# How an implant's electron profile responds to change

**Student:** I have a Gaussian phosphorus implant in silicon. The straggle, meaning the standard deviation $s$, is 50 nm, the temperature is 300 K, and I assume a peak donor concentration $N_0$ of 10¹⁷ cm⁻³. How does the gap between the donor profile and the C–V profile respond to each of these changes, made one at a time?

- (a) The straggle doubles at fixed dose.
- (b) The dose doubles at fixed straggle.
- (c) The temperature rises to 400 K.
- (d) I read one straggle away from the peak instead of at the peak.
- (e) The Gaussian is replaced by an exponential.

And why should there be a gap at all? Doesn't C–V give me the doping?

**Lecturer:** Let us take the C–V reading to be the equilibrium electron concentration $n(x)$. That is a premise, and it makes your question one about $n$ and the donor concentration $N$. The other premises are full ionisation, non-degenerate electrons, no other dopants, no holes in the charge balance, and a surface too far away to matter. I measure $x$ from the peak, take $q>0$, and use primes for derivatives with respect to $x$.

With electrostatic potential $\psi$ and a constant reference concentration $n_r$, equilibrium and Poisson's equation read

$$n=n_r\,e^{q\psi/kT},\qquad \psi''=-\frac{q}{\varepsilon}(N-n).$$

The first gives $\psi''=(kT/q)(\ln n)''$. Inserting this in the second gives the Kennedy–O'Brien relation:

$$N=n-\kappa(\ln n)'',\qquad \kappa=\frac{\varepsilon kT}{q^2}.$$

So $n=N$ wherever $\ln n$ has no curvature. Elsewhere there is a gap.

**Student:** But I know $N$, not $n$. The relation runs the wrong way for me.

**Lecturer:** Then expand in $\kappa$. To first order, replace $n$ by $N$ inside the logarithm:

$$n\approx N+\kappa(\ln N)''=N\left[1+L_D^2(\ln N)''\right],\qquad L_D^2=\frac{\kappa}{N}.$$

The first-order correction is small compared with $N$ if $L_D^2\,|(\ln N)''|\ll1$. For $N=N_0e^{-x^2/2s^2}$ the curvature is $(\ln N)''=-1/s^2$, so

$$N-n\approx\frac{\kappa}{s^2},\qquad \frac{N-n}{N}\approx\frac{\kappa}{s^2N}.$$

The sign is a shortfall: electrons diffuse away from the peak until the field of the uncovered donors holds them back.

## Reasoning first

**Student:** Then (a) is easy. Doubling $s$ divides the gap by four, doesn't it?

**Lecturer:** The absolute gap, yes. But the dose is $\sqrt{2\pi}\,sN_0$, so at fixed dose the peak is halved. The relative gap at the peak is therefore divided by two.

**Student:** For (b), more donors supply more electrons. Shouldn't more of them leave?

**Lecturer:** Look at $\kappa/s^2$: it contains no concentration. Doubling the dose multiplies $N$ by a constant, which shifts $\ln N$ without bending it. To first order the absolute gap stays the same, and the relative gap is halved.

**Student:** And heating? The donors don't move, so why should the reading?

**Lecturer:** Because the electrons do. A given gradient of $\ln n$ needs a field proportional to $T$ to balance diffusion, and scaling up a non-uniform field scales up the uncovered charge. To first order, both gaps grow in proportion to $T$, and the peak reading falls. I assume here that the permittivity keeps its 300 K value.

**Student:** In (d) the curvature of $\ln N$ is the same as at the peak. So nothing changes?

**Lecturer:** The absolute gap doesn't, to first order. But there are fewer donors to compare it with: $N$ is lower by a factor $e^{1/2}$, so the relative gap is higher by that factor.

**Student:** Then (e) must be the worst case. An exponential can be made as steep as I like.

**Lecturer:** Steepness is slope, and the relation asks for curvature. For $N\propto e^{-x/\lambda}$, with decay length $\lambda$, $\ln N$ is a straight line. Thus $n=N$ satisfies the relation with no correction, whatever $\lambda$ is. There is a field, but it is uniform, and a uniform field needs no space charge.

**Student:** That shows $n=N$ is *a* solution. Could there be another?

**Lecturer:** Not if $n=N$ at both ends of the exponential stretch. Let $w=\ln(n/N)$. Since $(\ln N)''=0$, the relation becomes $\kappa w''=n-N$. At a positive interior maximum $n>N$ would force $w''>0$, which a maximum forbids. A negative minimum is excluded in the same way, so $w=0$ throughout.

## Now the sizes

**Lecturer:** With the static dielectric constant of silicon, 11.7 (300 K; compiled value, Ioffe Institute), the Debye length at the original peak is $L_D=$ 12.9 nm. The first-order formulas give:

| Case | $N$ (cm⁻³) | $N-n$ (cm⁻³) | $(N-n)/N$ (%) |
|---|---|---|---|
| Original, at the peak | 10¹⁷ | 6.69 × 10¹⁵ | 6.69 |
| (a) Straggle 100 nm, same dose | 5.00 × 10¹⁶ | 1.67 × 10¹⁵ | 3.34 |
| (b) Double dose | 2.00 × 10¹⁷ | 6.69 × 10¹⁵ | 3.34 |
| (c) 400 K | 10¹⁷ | 8.91 × 10¹⁵ | 8.91 |
| (d) One straggle from the peak | 6.07 × 10¹⁶ | 6.69 × 10¹⁵ | 11.0 |

In (e) the gap is zero under the end conditions just stated. In (c) heating lowers the peak reading by 2.23 × 10¹⁵ cm⁻³, although no donor has moved.

Distance $x$ from the peak is varied in the plot of the first-order relative gap; the original curve has $s=$ 50 nm, $N_0=$ 10¹⁷ cm⁻³ and $T=$ 300 K, and each of the others makes only the change named. Heating raises the gap at every distance shown, while (a) and (b) start from the same halved value at the peak and then separate, because the wider profile falls off more slowly. Case (d) is the original curve read at the vertical line.

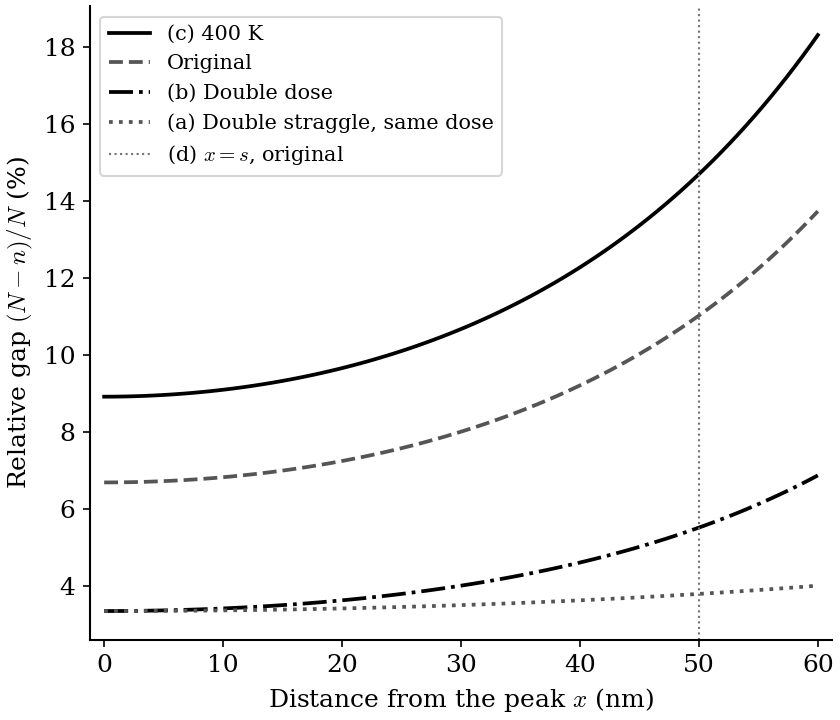

**Student:** Something is wrong. Your formula removes $\kappa/s^2$ at every depth. Where do the electrons go?

**Lecturer:** Into the tails, where the formula no longer applies. If the field vanishes far out on both sides, Gauss's law gives

$$\int_{-\infty}^{\infty}(N-n)\,dx=0,$$

so the shortfall near the peak is repaid by a surplus farther out. The first-order $n$ even reaches zero, at

$$|x|=s\sqrt{2\ln\frac{s^2N_0}{\kappa}},$$

which is 116 nm in the original case. There $L_D^2\,|(\ln N)''|=1$, so the first-order correction is as large as $N$ itself.

**Student:** Then why trust it at the peak?

**Lecturer:** Let us work out the next term. Put $n\approx N-\kappa/s^2$ into the logarithm and keep terms through $\kappa^2$:

$$n\approx N-\frac{\kappa}{s^2}-\frac{\kappa^2}{s^2}\left(\frac1N\right)''.$$

At the peak $(1/N)''=1/(N_0s^2)$. With $r=\kappa/(s^2N_0)$,

$$n(0)\approx N_0(1-r-r^2).$$

The original shortfall moves from 6.69 % to 7.13 %. The sign stands, and the second term is smaller than the first by the factor $r$.

**Student:** Suppose I have only the reading. Can I get the donors back?

**Lecturer:** Use the relation in its original direction, $N=n-\kappa(\ln n)''$. Take the second-order profile as a model reading. Uncorrected, its peak is 0.9287 $N_0$. With the curvature term included, the recovered peak is 1.002 $N_0$. The remaining difference comes from cutting the expansion after $\kappa^2$.

**Student:** So before predicting a response, I ask what happens to the curvature of $\ln N$, to the temperature, and to the local concentration.

**Lecturer:** Yes. To first order, the first two set the absolute gap at fixed permittivity, and dividing by the third gives the relative gap.